# The equal-bond model of the internal-strain response in wurtzite

A strain that keeps the hexagonal symmetry fixes the shape of a wurtzite unit cell, but it leaves one distance inside the cell undetermined: the offset between the cation and anion sublattices along the hexagonal axis. The equal-bond model fixes this offset by a geometric rule. From that rule we derive the offset, its change with strain, and the polarisation that the change produces. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

**P1 (structure).** The crystal has the wurtzite structure, with one kind of cation and one kind of anion. An alloy such as AlGaN is represented by a single average cation. The lattice vectors are

$$\mathbf a_1=a\,(1,0,0),\qquad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right),\qquad \mathbf a_3=c\,(0,0,1),$$

so the cell volume is $\Omega=\tfrac{\sqrt3}{2}a^2c$. In fractional coordinates the cell holds

- cations at $(\tfrac13,\tfrac23,0)$ and $(\tfrac23,\tfrac13,\tfrac12)$,
- anions at $(\tfrac13,\tfrac23,u)$ and $(\tfrac23,\tfrac13,\tfrac12+u)$.

The number $u$, with $0<u<\tfrac12$, is the *internal parameter*.

**P2 (polarity).** The $z$ axis, which carries the index 3, is the hexagonal axis, directed along $\mathbf a_3$. It points from a cation to the anion that lies a distance $uc$ directly above it.

**P3 (strain).** The strain is uniform, has no shear and keeps the hexagonal symmetry, so $\varepsilon_1=\varepsilon_2=\varepsilon_\parallel$. Extension counts as positive. With the subscript 0 marking the unstrained crystal,

$$a=a_0(1+\varepsilon_\parallel),\qquad c=c_0(1+\varepsilon_3).$$

**P4 (equal bonds).** In the unstrained state and in every strained state, the four bonds of an atom have the same length as one another. This common length is free to change with strain.

**P5 (polarisation).** The crystal is a neutral insulator. Its polarisation $P_3$, taken at zero macroscopic electric field, is a smooth function of $\varepsilon_\parallel$, $\varepsilon_3$ and $u$, and its changes are kept to first order. The axial Born effective charge of a cation is $Ze$, where $e>0$ is the elementary charge and we take $Z>0$. By definition, moving one cation per cell by $\delta z$, with the cell and the other atoms held fixed, changes $P_3$ by $Ze\,\delta z/\Omega$.

## 2. The four bonds

Take the cation at $(\tfrac13,\tfrac23,0)$. A half turn about the $z$ axis followed by a shift of $c/2$ maps the crystal onto itself and exchanges the two cations, so the result for this cation holds for the other as well.

> **Predict.** How many different bond lengths does this cation have when $u$ is arbitrary? Which of them grow when $u$ increases?

One neighbour is the anion directly above. It defines the *axial* bond,

$$\mathbf b_0=(0,0,uc).$$

The other three belong to the anion layer at height $(u-\tfrac12)c$, which lies below the cation by

$$h=\left(\tfrac12-u\right)c.$$

One of them has fractional coordinates $(\tfrac23,\tfrac13,u-\tfrac12)$. Subtracting the position of the cation gives $\mathbf b_1=\tfrac13\mathbf a_1-\tfrac13\mathbf a_2+(u-\tfrac12)\mathbf a_3$. The remaining two follow by lattice translations, $\mathbf b_2=\mathbf b_1-\mathbf a_1$ and $\mathbf b_3=\mathbf b_1+\mathbf a_2$. In Cartesian components these three *oblique* bonds are

$$\mathbf b_{1,2}=\left(\pm\frac a2,\,-\frac{a}{2\sqrt3},\,-h\right),\qquad \mathbf b_3=\left(0,\,\frac{a}{\sqrt3},\,-h\right).$$

Each has a horizontal part of squared length $a^2/3$. There are therefore two bond lengths,

$$d_{\rm ax}=uc,\qquad d_{\rm ob}=\sqrt{\frac{a^2}{3}+\left(\tfrac12-u\right)^2c^2}. \tag{1}$$

In the interval $0<u<\tfrac12$, raising $u$ lengthens the axial bond and shortens the oblique ones. The two lengths can thus agree at no more than one value of $u$.

## 3. Making the bonds equal

> **Predict.** Both squared lengths are quadratic in $u$. Will the condition $d_{\rm ax}^2=d_{\rm ob}^2$ be a quadratic equation?

Both lengths are positive, so equating their squares is equivalent to P4. Expanding the bracket gives

$$u^2c^2=\frac{a^2}{3}+\frac{c^2}{4}-uc^2+u^2c^2 .$$

The terms $u^2c^2$ cancel and leave a linear equation. Dividing it by $c^2$ yields

$$\boxed{u=\frac14+\frac{a^2}{3c^2}} \tag{2}$$

This solution satisfies $u<\tfrac12$ when $c^2/a^2>\tfrac43$, which we require from here on. The internal parameter is now fixed by the ratio $c/a$.

> **Predict.** Do four equal bonds imply that the four anions form a regular tetrahedron?

They do not, because (2) can be met over a whole range of $c/a$. To find the regular case, compare the edges of the tetrahedron. The three lower anions form an equilateral triangle of side $a$. The upper anion lies a height $uc+h=c/2$ above the centre of that triangle, so its distance from each corner is $\sqrt{a^2/3+c^2/4}$. All six edges are equal when $a^2/3+c^2/4=a^2$. Together with (2) this gives

$$\frac ca=\sqrt{\frac83},\qquad u=\frac14+\frac18=\frac38. \tag{3}$$

We call this the *ideal* geometry. In it $h=c/8$ and the bond length is $3c/8$, so the angle $\theta$ between the axial bond and an oblique bond has $\cos\theta=-\tfrac13$.

## 4. How the internal parameter responds to strain

> **Predict.** Stretch the crystal along $z$ at fixed $a$, and for the moment keep $u$ frozen. Which bond lengthens by the larger fraction? Which way must $u$ then move to restore equality?

The axial bond lies along $z$ and takes up the full strain. An oblique bond has a horizontal part that stays unchanged, so it lengthens by a smaller fraction. The axial bond is then too long, and by Section 2 the remedy is to lower $u$.

To find the amount, insert P3 into (2):

$$u=\frac14+\frac k2\left(\frac{1+\varepsilon_\parallel}{1+\varepsilon_3}\right)^2,\qquad k\equiv\frac{2a_0^2}{3c_0^2}. \tag{4}$$

The derivative of $(1+\varepsilon_3)^{-2}$ at zero strain is $-2$, and that of $(1+\varepsilon_\parallel)^2$ is $+2$. At zero strain, therefore,

$$\left.\frac{\partial u}{\partial\varepsilon_3}\right|_{a}=-k,\qquad \left.\frac{\partial u}{\partial\varepsilon_\parallel}\right|_{c}=+k, \tag{5}$$

and to first order the change $\delta u=u-u_0$ is

$$\delta u=k\,(\varepsilon_\parallel-\varepsilon_3). \tag{6}$$

This change is the *internal strain*: a motion of one sublattice against the other, beyond the motion that uniform scaling of the cell supplies. For an ideal unstrained crystal $k=\tfrac23\cdot\tfrac38=\tfrac14$, so

$$\boxed{\left.\frac{\partial u}{\partial\varepsilon_3}\right|_{a}=-\frac14\quad\text{at}\quad \frac{c_0}{a_0}=\sqrt{\frac83}} \tag{7}$$

> **Predict.** In the ideal crystal, by what fraction does the common bond length change under a strain $\varepsilon_3$ at fixed $a$?

We answer by following each bond separately, which also checks (7). The axial length is the product $uc$, so its fractional change is $\varepsilon_3+\delta u/u_0$. In the squared oblique length, the horizontal part makes up $\tfrac89$ and $h^2$ makes up $\tfrac19$. The horizontal part changes by the fraction $\varepsilon_\parallel$, and $h$ changes by the fraction $\varepsilon_3-8\,\delta u$. With $d_0$ the unstrained bond length,

$$\frac{\delta d_{\rm ax}}{d_0}=\varepsilon_3+\frac83\,\delta u,\qquad \frac{\delta d_{\rm ob}}{d_0}=\frac89\,\varepsilon_\parallel+\frac19\left(\varepsilon_3-8\,\delta u\right).$$

Equating the two gives $\tfrac{32}{9}\delta u=\tfrac89(\varepsilon_\parallel-\varepsilon_3)$, which is (6) with $k=\tfrac14$. Substituting back gives the change of the common length $d$:

$$\frac{\delta d}{d_0}=\frac{2\varepsilon_\parallel+\varepsilon_3}{3}. \tag{8}$$

Under axial strain at fixed $a$, all four bonds thus lengthen by the fraction $\varepsilon_3/3$.

## 5. From sublattice shift to polarisation

We first need the Born charge of the anions. The two cations have equal Born charges because the symmetry operation of Section 2 exchanges them, and the same holds for the two anions. A rigid shift of the whole neutral crystal leaves its polarisation unchanged, so the four Born charges sum to zero. Each anion therefore carries $-Ze$.

> **Predict.** When $u$ increases in a fixed cell, does $P_3$ rise or fall? Will the change per unit of $u$ depend on $c$?

An increase $\delta u$ moves both anions of the cell upward by $c\,\delta u$ and leaves the cations in place. Negative charge moves along $+z$, so $P_3$ falls. By P5,

$$\delta P_3^{\rm int}=\frac{2(-Ze)\,c\,\delta u}{\tfrac{\sqrt3}{2}a^2c}=-\frac{4Ze}{\sqrt3\,a^2}\,\delta u .$$

The factor $c$ in the displacement cancels the one in the volume. Since $\delta u$ is already of first order in strain, replacing $a$ by $a_0$ and $Z$ by its unstrained value alters the result at second order. To the order kept in P5,

$$\delta P_3^{\rm int}=-B\,\delta u,\qquad B\equiv\frac{4Ze}{\sqrt3\,a_0^2}. \tag{9}$$

## 6. The internal-strain piezoelectric coefficients

The piezoelectric coefficients are defined as the slopes of $P_3$ with respect to the strain components. Turning a strain by a third of a turn about $z$ leaves $P_3$ unchanged, by the symmetry of the crystal. Because the response is linear, an in-plane strain may then be replaced by its average over the three turned copies. That average is an isotropic in-plane strain of size $(\varepsilon_1+\varepsilon_2)/2$. Hence $\varepsilon_1$ and $\varepsilon_2$ share one coefficient:

$$\delta P_3=e_{31}(\varepsilon_1+\varepsilon_2)+e_{33}\,\varepsilon_3=2e_{31}\,\varepsilon_\parallel+e_{33}\,\varepsilon_3 . \tag{10}$$

Strain acts on $P_3$ both directly and through $u$. The chain rule separates the two routes:

$$\delta P_3=\left.\frac{\partial P_3}{\partial\varepsilon_\parallel}\right|_{u}\varepsilon_\parallel+\left.\frac{\partial P_3}{\partial\varepsilon_3}\right|_{u}\varepsilon_3-B\,\delta u .$$

The first two terms, taken at fixed fractional coordinates, define the *clamped-ion* parts $2e_{31}^{\rm cl}$ and $e_{33}^{\rm cl}$. The last term defines the *internal-strain* parts, so that $e_{3j}=e_{3j}^{\rm cl}+e_{3j}^{\rm int}$.

> **Predict.** The two derivatives in (5) are equal and opposite. Does it follow that $e_{31}^{\rm int}=-e_{33}^{\rm int}$?

Insert (6) into (9):

$$\delta P_3^{\rm int}=-Bk\,\varepsilon_\parallel+Bk\,\varepsilon_3 .$$

Comparison with (10) gives $e_{33}^{\rm int}=Bk$ and $2e_{31}^{\rm int}=-Bk$. The factor 2 appears because $\varepsilon_\parallel$ stretches two directions at once, whereas $e_{31}$ refers to one. In the product $Bk$ the factor $a_0^2$ cancels, leaving

$$e_{33}^{\rm int}=\frac{8Ze}{3\sqrt3\,c_0^2},\qquad e_{31}^{\rm int}=-\frac{4Ze}{3\sqrt3\,c_0^2}, \tag{11}$$

and so

$$\boxed{e_{31}^{\rm int}=-\tfrac12\,e_{33}^{\rm int}} \tag{12}$$

With the polarity of P2 and $Z>0$, the coefficient $e_{33}^{\rm int}$ is positive and $e_{31}^{\rm int}$ is negative. At the ideal ratio, $c_0^2=\tfrac83a_0^2$ turns the first of them into $e_{33}^{\rm int}=Ze/(\sqrt3\,a_0^2)$.

> **Predict.** The slope $-\tfrac14$ in (7) required the ideal ratio. Does (12) require it too?

It does not, since $k$ cancels between the two coefficients. To see the reason, apply a uniform dilation, $\varepsilon_\parallel=\varepsilon_3=\varepsilon$. The ratio $c/a$ stays fixed, so by (2) $u$ stays fixed and no internal-strain polarisation arises. Equation (10) then demands

$$\left(2e_{31}^{\rm int}+e_{33}^{\rm int}\right)\varepsilon=0,$$

which is (12). The same argument applies to any rule that makes $u$ a smooth function of $c/a$ alone. For the full coefficients it implies $2e_{31}+e_{33}=2e_{31}^{\rm cl}+e_{33}^{\rm cl}$, a combination that the equal-bond rule leaves undetermined.

## 7. A layer under biaxial strain

Two further premises describe an epitaxial layer.

**P6 (coherent layer).** The layer is grown along $+z$ on a thick, unstrained buffer with in-plane lattice constant $a_{\rm b}$, and adopts that lattice constant. Thus $\varepsilon_\parallel=a_{\rm b}/a_0-1$.

**P7 (free surface).** The upper surface carries no load, so the uniform normal stress $T_3$ vanishes. Stress and strain obey Hooke's law, with positive stiffnesses $C_{13}$ and $C_{33}$ that include the relaxation of $u$. The stress is evaluated at zero electric field.

> **Predict.** Under in-plane tension, $e_{31}^{\rm int}$ and $e_{33}^{\rm int}$ both contribute, and they have opposite signs. Do their contributions add or partly cancel?

Hooke's law for the hexagonal crystal gives $T_3=2C_{13}\varepsilon_\parallel+C_{33}\varepsilon_3$. Setting this to zero,

$$\varepsilon_3=-\nu\,\varepsilon_\parallel,\qquad \nu\equiv\frac{2C_{13}}{C_{33}}. \tag{13}$$

A layer stretched in its plane contracts along $z$. The strains have opposite signs, as do the coefficients, so the two contributions add. Equations (6), (10) and (12) give

$$\delta u=k(1+\nu)\,\varepsilon_\parallel,\qquad \delta P_3^{\rm int}=-e_{33}^{\rm int}(1+\nu)\,\varepsilon_\parallel . \tag{14}$$

Tension therefore raises $u$ and produces an internal-strain polarisation directed along $-z$, towards the buffer.

A uniform polarisation $\mathbf P$ leaves a bound charge $\mathbf P\cdot\hat{\mathbf n}$ per unit area on a face with outward normal $\hat{\mathbf n}$. At the lower face of the layer $\hat{\mathbf n}=-\hat{\mathbf z}$, and the unstrained buffer adds no strain-induced term. The internal strain thus contributes

$$\sigma^{\rm int}=-\delta P_3^{\rm int}=e_{33}^{\rm int}(1+\nu)\,\varepsilon_\parallel \tag{15}$$

to the interface charge, which is positive under tension.

Equations (2) and (4) rest on P1 to P4. Equations (11) and (12) also need P5, and (14) and (15) need P6 and P7 as well and hold to first order in strain. The total bound charge at the interface further contains the clamped-ion term and the difference in spontaneous polarisation between layer and buffer, which these premises do not fix.

## 8. Numerical illustration: a model AlGaN layer under tension

Take a model AlGaN layer on a model GaN buffer. All of the following parameters are assumed, so the results are those of the model:

- unstrained lattice constant of the layer, $a_0$ = 0.316 nm, with the ideal axial ratio;
- lattice constant of the buffer, $a_{\rm b}$ = 0.319 nm;
- Born charge number, $Z$ = 2.7;
- stiffnesses, $C_{13}$ = 100 GPa and $C_{33}$ = 400 GPa.

The ideal ratio gives $c_0$ = 0.5160 nm and a bond length $d_0$ = 193.5 pm. By P6 the in-plane strain is $\varepsilon_\parallel$ = 0.949 %. Equation (13), with $\nu$ = 0.50, gives $\varepsilon_3$ = −0.475 %.

> **Predict.** If $u$ stayed at $\tfrac38$ in the strained cell, which bonds would be longer? Once equality is restored, is the common length above or below $d_0$?

With $u$ frozen, (1) gives 192.6 pm for the axial bond and 195.0 pm for the oblique bonds, so the oblique bonds would be longer. Restoring equality through (4) raises $u$ to 0.3786 and makes all four bonds 194.4 pm long. This exceeds $d_0$, as (8) requires when $2\varepsilon_\parallel+\varepsilon_3$ is positive.

The two bond lengths at frozen $u=\tfrac38$ are compared in the plot with the common length that (4) restores, as the in-plane strain varies at fixed $a_0$ = 0.316 nm and $\nu$ = 0.50. With $u$ frozen, tension lengthens the oblique bonds and shortens the axial one, and compression does the reverse. The common length lies between the two and follows the trend of the oblique bonds, so under tension the shift of $u$ turns the shortening of the axial bond into a lengthening.

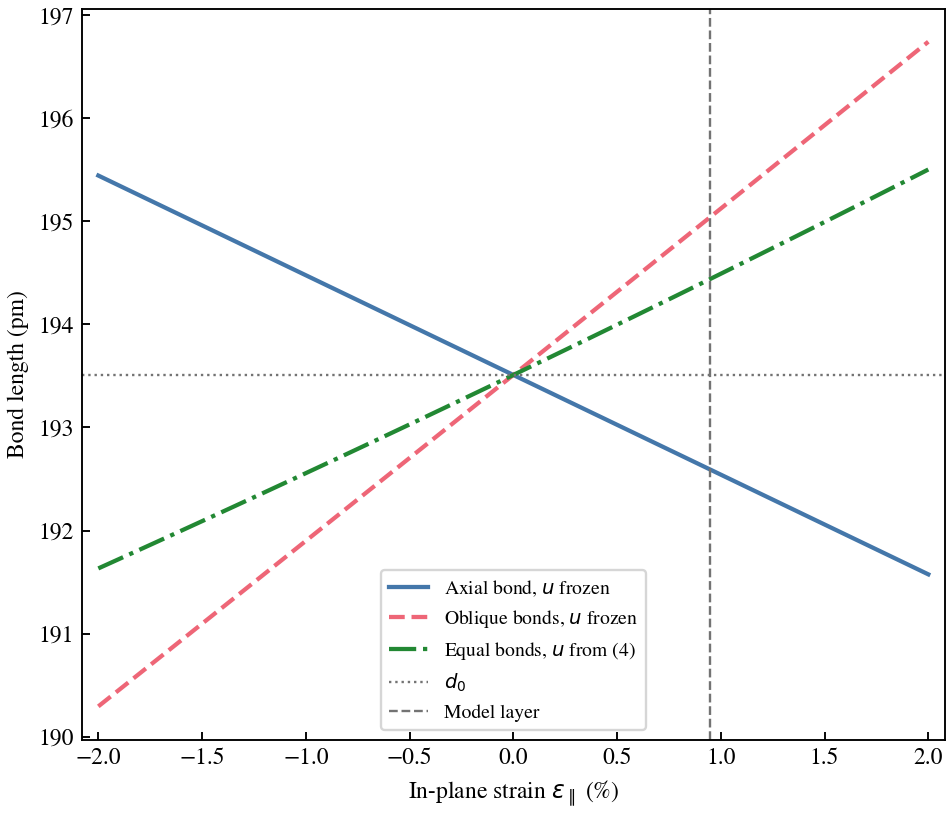

The first-order formula (14) gives $\delta u$ = 0.00356. The change obtained from (4) at the same strains, without linearising, is larger by 1.2 %. The remaining first-order results are these:

| Quantity | Formula | Value |
|---|---|---|
| Extra upward shift of the anions | $c_0\,\delta u$ | 1.84 pm |
| Axial coefficient | $e_{33}^{\rm int}$ from (11) | 2.50 C/m² |
| In-plane coefficient | $e_{31}^{\rm int}$ from (11) | −1.25 C/m² |
| Polarisation from in-plane stretch | $2e_{31}^{\rm int}\varepsilon_\parallel$ | −0.0237 C/m² |
| Polarisation from axial contraction | $e_{33}^{\rm int}\varepsilon_3$ | −0.0119 C/m² |
| Sum | $\delta P_3^{\rm int}$ from (14) | −0.0356 C/m² |

Both contributions point towards the buffer, and the in-plane stretch supplies twice as much as the axial contraction. By (15), the internal strain of this model layer contributes a positive bound charge of 0.0356 C/m² to the interface, or 2.22 × 10¹³ elementary charges per cm².